Dear colleague,

The D\"oring mass of a Bloch wall rests on the assumption that the wall's internal angle is small. I drop that assumption here, keep the others, and find how much heavier a moving wall becomes in a model of your yttrium iron garnet film.

\textbf{Premises.} The easy axis $z$ and the wall normal $x$ lie in the film plane. The magnetisation is $M_s(-\sin\theta\sin\phi,\ \sin\theta\cos\phi,\ \cos\theta)$, so the internal angle $\phi$ vanishes in a Bloch wall at rest. I let it depend on $x$ and $t$ alone and leave out damping and the magnetic charges on the film surfaces. The demagnetising field is then $-M_x$ along $x$, which gives a transverse anisotropy $K_D=\mu_0M_s^2/2$. With exchange stiffness $A$, uniaxial anisotropy $K>0$ and a field $H$ along $z$, the energy per area in SI units is
\begin{equation}
E=\int\left[A(\theta'^2+\sin^2\theta\,\phi'^2)+(K+K_D\sin^2\phi)\sin^2\theta-\mu_0M_sH\cos\theta\right]dx .
\end{equation}
Primes denote $\partial/\partial x$. With gyromagnetic ratio $\gamma$ and $\gamma_0=\mu_0|\gamma|$, the Landau--Lifshitz equations read
\begin{equation}
\dot\theta=-\frac{|\gamma|}{M_s\sin\theta}\frac{\delta E}{\delta\phi},\qquad
\dot\phi=\frac{|\gamma|}{M_s\sin\theta}\frac{\delta E}{\delta\theta}.
\end{equation}

\textbf{The wall at any angle.} Take $H=0$ and $\phi$ uniform and constant. The second equation becomes $A\theta''=(K+K_D\sin^2\phi)\sin\theta\cos\theta$. It is solved by $\theta=2\arctan e^{(x-q)/\Delta}$, a wall at position $q$ with width and energy per area
\begin{equation}
\Delta=\frac{\Delta_0}{\sqrt{1+\kappa\sin^2\phi}},\qquad
\sigma=4\sqrt{AK}\sqrt{1+\kappa\sin^2\phi},
\end{equation}
where $\Delta_0=\sqrt{A/K}$ and $\kappa=K_D/K$. Since $\dot\theta=-\dot q\sin\theta/\Delta$, the first equation fixes the velocity $v=\dot q$:
\begin{equation}\label{eq:v}
v=\frac{|\gamma|K_D}{M_s}\,\Delta\sin2\phi
=v_0\frac{\sin\phi\cos\phi}{\sqrt{1+\kappa\sin^2\phi}},\qquad
v_0=\frac{2|\gamma|K_D\Delta_0}{M_s}.
\end{equation}
Differentiating $\sigma$ shows that $v=d\sigma/dp$, with $p=2M_s\phi/|\gamma|$.

A field exerts the force per area $f=2\mu_0M_sH$. I take it weak enough for the wall to pass through this family of steady profiles. Energy conservation, $\dot\sigma=fv$, then gives $\dot p=f$. Thus $p$ is the momentum per area, and I define the mass per area by $m=f/\dot v=dp/dv$.

\textbf{Where the assumption enters.} It is used twice in Eq.~\eqref{eq:v}. Replacing $\sin2\phi$ by $2\phi$ needs $\phi^2\ll1$, and replacing $\Delta$ by $\Delta_0$ needs $\kappa\phi^2\ll1$. Together they give $v=v_0\phi$ and the D\"oring mass
\begin{equation}
m_D=\frac{2M_s}{|\gamma|v_0}=\frac{\mu_0^2M_s^2}{\gamma_0^2\Delta_0K_D}.
\end{equation}
For $\kappa>1$ the second condition is the stricter one.

\textbf{The first correction.} To the next order, with $u=v/v_0$,
\begin{equation}\label{eq:cubic}
u=\phi-b\phi^3+O(\phi^5),\qquad b=\frac{2}{3}+\frac{\kappa}{2}.
\end{equation}
Inverting gives $\phi=u+bu^3+O(u^5)$, and $m=m_D\,d\phi/du$ becomes
\begin{equation}\label{eq:first}
\frac{m}{m_D}=1+\left(2+\frac{3\kappa}{2}\right)\frac{v^2}{v_0^2}+O(u^4).
\end{equation}
The first term in the bracket comes from the sine and the second from the contraction of the wall. Both make the wall heavier.

To judge this truncation, differentiate Eq.~\eqref{eq:v} without expanding. With $s=\sin^2\phi$,
\begin{equation}\label{eq:full}
\frac{m}{m_D}=\frac{(1+\kappa s)^{3/2}}{1-2s-\kappa s^2}.
\end{equation}
On the branch that starts from rest, $s$ is the smaller root of $s(1-s)=u^2(1+\kappa s)$. The denominator vanishes at $s=1/(1+\sqrt{1+\kappa})$. There the mass diverges and the speed reaches its maximum,
\begin{equation}
v_{\max}=\frac{v_0}{1+\sqrt{1+\kappa}}.
\end{equation}

\textbf{Size in the garnet film.} I assume the round values $M_s$ = 140 kA/m, $A$ = 4 pJ/m, $K$ = 600 J/m$^3$ and $|\gamma|=g\mu_B/\hbar$ with $g$ = 2. The numbers that follow belong to this model and are no measured properties of the garnet. They are $K_D$ = 12.3 kJ/m$^3$, $\kappa$ = 20.5, $\Delta_0$ = 81.6 nm and $m_D$ = 6.30 × 10⁻¹⁰ kg/m$^2$, with $v_0$ = 2.53 km/s and $v_{\max}$ = 448 m/s. The table gives the excess mass $m/m_D-1$.

\begin{center}
\begin{tabular}{cccc}
$v$ (m/s) & $\phi$ (degrees) & Eq.~\eqref{eq:first} (\%) & Eq.~\eqref{eq:full} (\%) \\
\hline
50 & 1.14 & 1.28 & 1.30 \\
100 & 2.31 & 5.14 & 5.38 \\
300 & 8.22 & 46.2 & 77.9
\end{tabular}
\end{center}

The first correction lies below the full excess at all three speeds, and it reaches one per cent at 44 m/s. The contraction contributes $3\kappa/4$ = 15.4 times as much as the sine. If you held the width fixed, you would predict a first correction of 0.31\% at 100 m/s instead of 5.14\%.

The speed $v$ runs in the figure almost up to $v_{\max}$ = 448 m/s, and the excess mass of the model film, with $\kappa$ = 20.5 and $v_0$ = 2.53 km/s, is plotted on a logarithmic scale. The first correction follows the full result closely at low speed but misses its divergence at $v_{\max}$. With the width held fixed, the first correction is smaller by a factor of 16.4 at every speed.

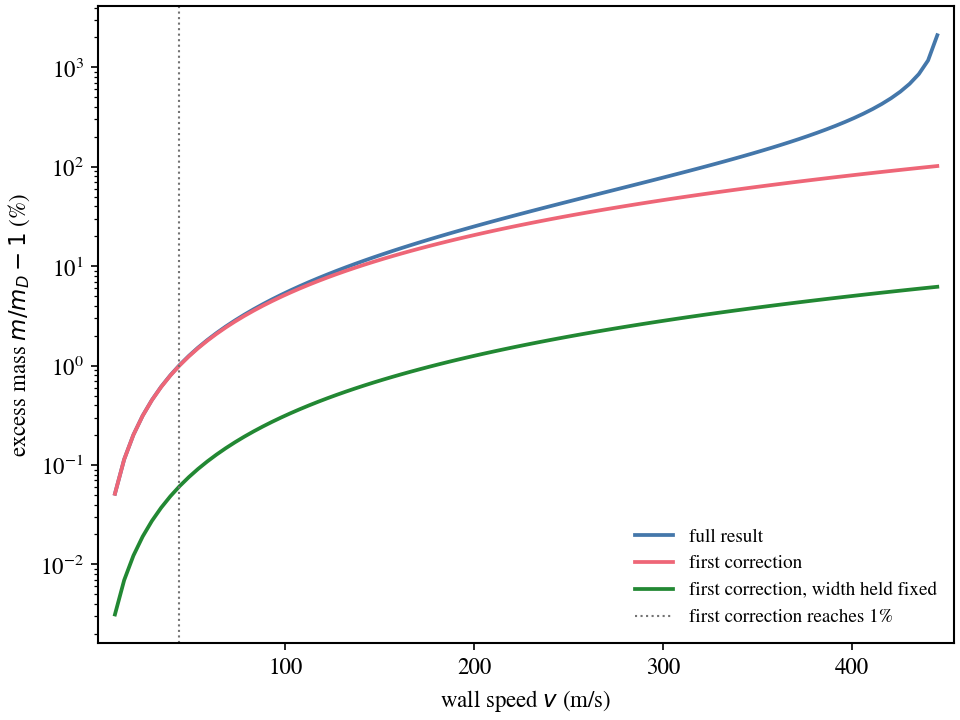

\textbf{Consequence for a wall resonance.} Pin the wall with a restoring force $f=-kq$, soft enough that the profiles remain the steady ones. Then $\ddot p=-kv$, and Eq.~\eqref{eq:cubic} gives $\ddot\phi=-\omega_0^2(\phi-b\phi^3)$ with $\omega_0^2=k/m_D$. Insert $\phi=\phi_a\cos\omega t$ and keep the fundamental of the cubic term, $\frac{3}{4}\phi_a^3\cos\omega t$. To lowest order in the peak speed $v_a=v_0\phi_a$,
\begin{equation}
\frac{\omega-\omega_0}{\omega_0}=-\frac{1}{8}\left(2+\frac{3\kappa}{2}\right)\frac{v_a^2}{v_0^2}.
\end{equation}
The resonance therefore falls by one eighth of the relative mass correction at peak speed, which in the model film is 0.64\% when you drive the wall to $v_a$ = 100 m/s.